\section*{When pairwise compatible layers are jointly compatible}

Three layers $A$, $B$ and $C$ can each be in equilibrium with the other two, taken one at a time, and still react when all three are present. This guide finds when that happens. Cover the lines after each \textbf{Predict} prompt and answer before reading on.

\subsection*{Premises and statement}

Temperature and pressure are fixed. There is a finite list of phases $j$, each a line compound with fixed atom fractions $x_j$ and Gibbs energy $g_j$ per atom. The Gibbs energy of a mixture is the sum over its phases, so interface and strain energies are left out. Amounts are counted in atoms, and the fractions $a_j\ge 0$ of a mixture add up to one:
\begin{equation}
x=\sum_j a_j x_j,\qquad g=\sum_j a_j g_j,\qquad \sum_j a_j=1 .
\end{equation}
A mixture is in equilibrium if no other mixture of the same composition $x$ has a lower $g$. A phase is stable if it is in equilibrium by itself. Two phases share a tie line if a mixture containing both is in equilibrium. Three phases are jointly compatible if a mixture containing all three is in equilibrium.

The system is called non-degenerate if each composition has one equilibrium mixture, with one set of fractions $a_j$.

\textbf{Result.} Let $A$, $B$, $C$ be non-collinear, with all three pairwise tie lines, in a non-degenerate system.
\begin{itemize}
\item With three elements, joint compatibility fails if and only if a stable phase lies strictly inside the triangle $ABC$.
\item With four elements, it fails if and only if a stable phase lies strictly inside the triangle, or a tie line between two phases on opposite sides of its plane pierces its interior.
\end{itemize}

\textbf{Predict.} Take $A=\mathrm{Si}$, $B=\mathrm{HfO_2}$, $C=\mathrm{SiO_2}$. Is $\mathrm{HfSiO_4}$ inside the triangle or on an edge?

It is on an edge. One formula unit each of $\mathrm{HfO_2}$ and $\mathrm{SiO_2}$, with three atoms apiece, makes one $\mathrm{HfSiO_4}$:
\begin{equation}
x_{\mathrm{HfSiO_4}}=\tfrac12\,x_{\mathrm{HfO_2}}+\tfrac12\,x_{\mathrm{SiO_2}} .
\end{equation}
If $\mathrm{HfSiO_4}$ is stable in a non-degenerate system, a mixture of the two oxides at this composition is not in equilibrium. The tie line $\mathrm{HfO_2}$--$\mathrm{SiO_2}$ is then missing, so a premise of the result fails. A phase that breaks joint compatibility while leaving all three pairs intact has to sit elsewhere.

\subsection*{First derivation: walk until a phase is used up}

This route uses mass balance and uniqueness. It needs one preparatory fact.

\textbf{Exchange fact.} If a mixture containing the set of phases $S$ is in equilibrium, every other mixture of phases from $S$ is in equilibrium too. Suppose a second mixture of these phases could lower its Gibbs energy by reacting. A sufficiently small amount of that second mixture is contained in the first one. Letting this portion react would lower the energy of the first mixture, which contradicts its equilibrium.

Now consider the compositions strictly inside the triangle $ABC$. Each has an equilibrium mixture. Choose a composition $x$ whose equilibrium mixture has the fewest phases, and call this set of phases $S$.

Suppose the fractions of the phases in $S$ can be varied so that the composition moves along a straight line in the plane of the triangle. Walk from $x$ in one direction along this line. By the exchange fact the mixture stays in equilibrium as long as no fraction becomes negative.

\textbf{Predict.} What can happen first: a phase runs out, or the walk reaches an edge?

A phase cannot run out while the composition is still strictly inside. That would give an interior composition with fewer phases than $S$, against the choice of $x$. Since the triangle is bounded, the walk reaches an edge, at a point $y_1$, with all fractions still non-negative. The tie line along that edge supplies an equilibrium mixture of its two end phases at $y_1$. By uniqueness the walking mixture is that mixture, so its phases at $y_1$ are among $A$, $B$, $C$.

The opposite direction leads in the same way to an edge point $y_2$. The starting point lies between the two:
\begin{equation}
x=s\,y_1+(1-s)\,y_2,\qquad 0<s<1 .
\end{equation}
The fractions of the phases vary linearly along the walk, so the mixture at $x$ is the same weighted average of the mixtures at $y_1$ and $y_2$. All phases of $S$ are therefore among $A$, $B$, $C$. Since $x$ is strictly inside the triangle, all three are needed, and they are jointly compatible.

Turn this around: if joint compatibility fails, no walk is possible from $x$. It remains to count the directions of a walk. Let $S$ have $k$ phases. Their fractions add up to one, which leaves $k-1$ independent variations. By uniqueness, different fractions give different compositions.

\textbf{Predict.} How many phases can $S$ have if no variation may remain, first with three elements, then with four?

With three elements every composition lies in the plane of the triangle, so all $k-1$ variations are walks. None remains if
\begin{equation}
k-1=0 .
\end{equation}
Then $S$ is a single stable phase at $x$, strictly inside the triangle.

With four elements the composition space is three-dimensional, and staying in the plane is one linear condition. At least $k-2$ walks remain, so having none requires
\begin{equation}
k\le 2 .
\end{equation}
For $k=1$ there is again a stable phase inside. For $k=2$ the phases $D$ and $E$ share a tie line through $x$. If one of them were in the plane, the other would be too, because $x$ is in the plane and strictly between them; a walk along $DE$ would then exist. So $D$ and $E$ are on opposite sides, and their tie line pierces the triangle at $x$.

The converse follows from uniqueness. If a stable phase or a piercing tie line supplies the equilibrium mixture at an interior point, the mixture of $A$, $B$ and $C$ at that point is not in equilibrium. By the exchange fact, no mixture containing all three is. This completes the first derivation.

\subsection*{Second derivation: look for common chemical potentials}

This route uses energies. Let $\mu_i$ be the chemical potential of element $i$ per atom, and define the linear function
\begin{equation}
m(x)=\sum_i \mu_i x_i .
\end{equation}
By linear-programming duality, a mixture is in equilibrium if and only if some choice of the $\mu_i$ gives $m(x_j)\le g_j$ for every phase, with equality for the phases present. Joint compatibility asks for one such function that touches $A$, $B$ and $C$ together.

\textbf{What the tie lines provide.} Write a point $y$ in the plane of the triangle as
\begin{equation}
y=\lambda_A x_A+\lambda_B x_B+\lambda_C x_C,\qquad \lambda_A+\lambda_B+\lambda_C=1 .
\end{equation}
The point is strictly inside when all three $\lambda$ are positive. For any phase or mixture of composition $y$ and energy $g$ per atom, let
\begin{equation}
e=g-\left(\lambda_A g_A+\lambda_B g_B+\lambda_C g_C\right).
\end{equation}
The tie line $AB$ has a function $m_{AB}$ that touches $A$ and $B$ and lies at or below all phases, hence at or below all mixtures. Put $k_C=g_C-m_{AB}(x_C)\ge 0$. Linearity gives
\begin{equation}
e\ \ge\ m_{AB}(y)-\left(\lambda_A g_A+\lambda_B g_B+\lambda_C g_C\right)=-\lambda_C k_C .
\end{equation}

\textbf{Predict.} If $e<0$, what is the sign of $\lambda_C$?

It is positive. The tie lines $BC$ and $CA$ likewise make $\lambda_A$ and $\lambda_B$ positive. So any phase or mixture in the plane with $e<0$ lies strictly inside the triangle.

\textbf{Three elements.} The three equations $m(x_A)=g_A$, $m(x_B)=g_B$, $m(x_C)=g_C$ fix the three potentials, because the compositions are not collinear. Joint compatibility therefore fails exactly when some phase has $e<0$. Take a phase with the lowest value, $e_*$. Raising every $\mu_i$ by $e_*$ shifts $m$ by $e_*$, since atom fractions add up to one. The shifted function lies at or below all phases and touches the chosen one. That phase is stable, and because $e_*<0$ it is strictly inside.

\textbf{Four elements.} Now one potential is left free. Let $z(x)$ be a linear function of the atom fractions that vanishes on the plane of the triangle and has opposite signs on its two sides. If $m_0$ touches $A$, $B$ and $C$, all functions that do so are
\begin{equation}
m_t(x)=m_0(x)+t\,z(x).
\end{equation}
The worst violation for a given $t$ is
\begin{equation}
w(t)=\min_j\left[d_j-t\,z_j\right],\qquad d_j=g_j-m_0(x_j),\quad z_j=z(x_j).
\end{equation}
The phases $A$, $B$ and $C$ contribute zero, so $w(t)\le 0$. As a minimum of finitely many straight lines with an upper bound, $w$ reaches its maximum $w_*$ at some $t_*$. Joint compatibility holds exactly when $w_*=0$.

\textbf{Predict.} Suppose $w_*<0$. Which phases can attain the minimum at $t_*$?

If all of them had $z_j>0$, a smaller $t$ would raise $w$; if all had $z_j<0$, a larger $t$ would. So there is either a phase with $z_j=0$, or a pair $D$, $E$ with $z_D>0>z_E$. The function $m_{t_*}+w_*$ lies at or below all phases and touches these.

A phase with $z_j=0$ is thus stable and has $e=w_*<0$, so it lies strictly inside. In the other case $D$ and $E$ share a tie line. Their mixture in the plane has
\begin{equation}
e=w_*=\frac{|z_E|\,d_D+z_D\,d_E}{z_D+|z_E|}<0 ,
\end{equation}
so the tie line pierces the interior.

For the converse, let a stable phase or a tie-line mixture have its composition strictly inside. Being in equilibrium, it has $e\le 0$. If $A$, $B$ and $C$ shared a function $m$, it would also have $e\ge 0$. Then $e=0$, and two different mixtures of equal lowest energy would exist at one composition. Non-degeneracy forbids this. This completes the second derivation.

\subsection*{What each route assumes}

Both routes assume fixed temperature and pressure, a finite list of line compounds, additive Gibbs energies, three non-collinear phases and all three pairwise tie lines.

The first route also assumes non-degeneracy from the start: uniqueness identifies the mixture at each edge and makes the count of directions valid. It uses no chemical potentials.

The second route also assumes the duality theorem. It uses non-degeneracy in the converse alone. Its proof that a failure implies an interior phase or a piercing tie line holds for degenerate systems as well.

\subsection*{Try it on layers}

The energies below are assumed parameters of model systems, and each model contains just the phases named.

\textbf{An edge phase.} Let the phases be $\mathrm{Si}$, $\mathrm{HfO_2}$, $\mathrm{SiO_2}$ and $\mathrm{HfSiO_4}$, and let
\begin{equation}
\mathrm{HfO_2}+\mathrm{SiO_2}\rightarrow\mathrm{HfSiO_4}
\end{equation}
release an assumed 0.2~eV per formula unit. The two oxides then have no tie line. The potentials that touch $\mathrm{Si}$, $\mathrm{HfO_2}$ and $\mathrm{HfSiO_4}$ leave $\mathrm{SiO_2}$ higher by 0.20~eV per formula unit, so these three are jointly compatible. By the same calculation, so are $\mathrm{Si}$, $\mathrm{SiO_2}$ and $\mathrm{HfSiO_4}$. If the reaction instead costs energy, $\mathrm{Si}$, $\mathrm{HfO_2}$ and $\mathrm{SiO_2}$ are jointly compatible in this model.

\textbf{An interior phase.} Replace $\mathrm{HfSiO_4}$ by an invented compound $X$ of formula $\mathrm{HfSi_2O_4}$, formed by
\begin{equation}
\mathrm{Si}+\mathrm{HfO_2}+\mathrm{SiO_2}\rightarrow X .
\end{equation}
Counted in atoms, its coordinates in the triangle are $\tfrac17$, $\tfrac37$, $\tfrac37$. Let the reaction release an assumed 0.35~eV per formula unit, so that $e_X$ is negative by 50~meV per atom.

\textbf{Predict.} Do the three pairwise tie lines survive?

They do. Potentials that touch $X$ and any two of the layers leave the third layer 0.35~eV per formula unit higher. Each pair is compatible, but the three together react to form $X$.

\textbf{Adding nitrogen.} Could a nitrogen-bearing tie line pierce the triangle $\mathrm{Si}$--$\mathrm{HfO_2}$--$\mathrm{SiO_2}$? Its plane is the nitrogen-free face of the composition space. There $z$ can be taken as the nitrogen fraction, which is never negative. No two phases lie on opposite sides, so no tie line pierces this triangle.

\textbf{A piercing tie line.} Now take the layers $\mathrm{Si}$, $\mathrm{HfO_2}$ and $\mathrm{Si_3N_4}$, with $\mathrm{SiO_2}$ and $\mathrm{HfN}$ as the other phases. The function $z=x_{\mathrm O}-2x_{\mathrm{Hf}}$ vanishes for the three layers, is positive for $\mathrm{SiO_2}$ and negative for $\mathrm{HfN}$. Five phases made of four elements have one independent reaction:
\begin{equation}
\mathrm{Si}+4\,\mathrm{HfO_2}+\mathrm{Si_3N_4}\rightarrow 4\,\mathrm{SiO_2}+4\,\mathrm{HfN} .
\end{equation}

\textbf{Predict.} Can any two of the three layers react with each other in this model?

They cannot, because the reaction consumes all three. The pairwise tie lines exist whatever the sign of its Gibbs energy $\Delta G$. With 20 atoms on each side, the $\mathrm{SiO_2}$--$\mathrm{HfN}$ mixture in the plane has
\begin{equation}
e=\frac{\Delta G}{20} .
\end{equation}
If the reaction as written releases an assumed 0.4~eV, this mixture lies 20~meV per atom below the mixture of the layers. The tie line pierces the triangle, and the three layers are not jointly compatible although no phase lies inside.

If the reaction costs the same energy instead, take $m_0$ to touch $\mathrm{HfN}$ as well as the layers. Joint equilibrium then exists for
\begin{equation}
0\le t\le\frac{\Delta G}{8} .
\end{equation}
Since $t$ adds directly to the oxygen potential, that potential has a window 50~meV wide. The sign of one three-layer reaction decides what the three pairwise tests leave open.

The worst violation $w(t)$ is plotted against $t$ for a reaction that costs or releases 0.4 eV as written, with $m_0$ touching $\mathrm{HfN}$ as well as the layers in both cases. If the reaction costs energy, the curve has a flat top at zero, which is the window of joint equilibrium, 50 meV wide. If it releases energy, the curve peaks 20 meV per atom below zero, so no choice of $t$ makes the three layers jointly compatible.

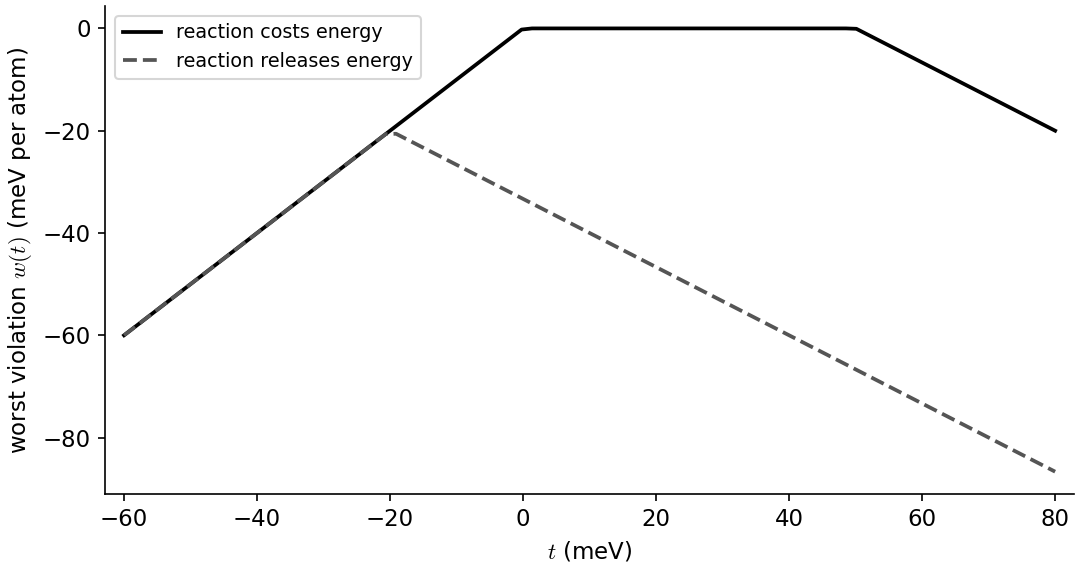

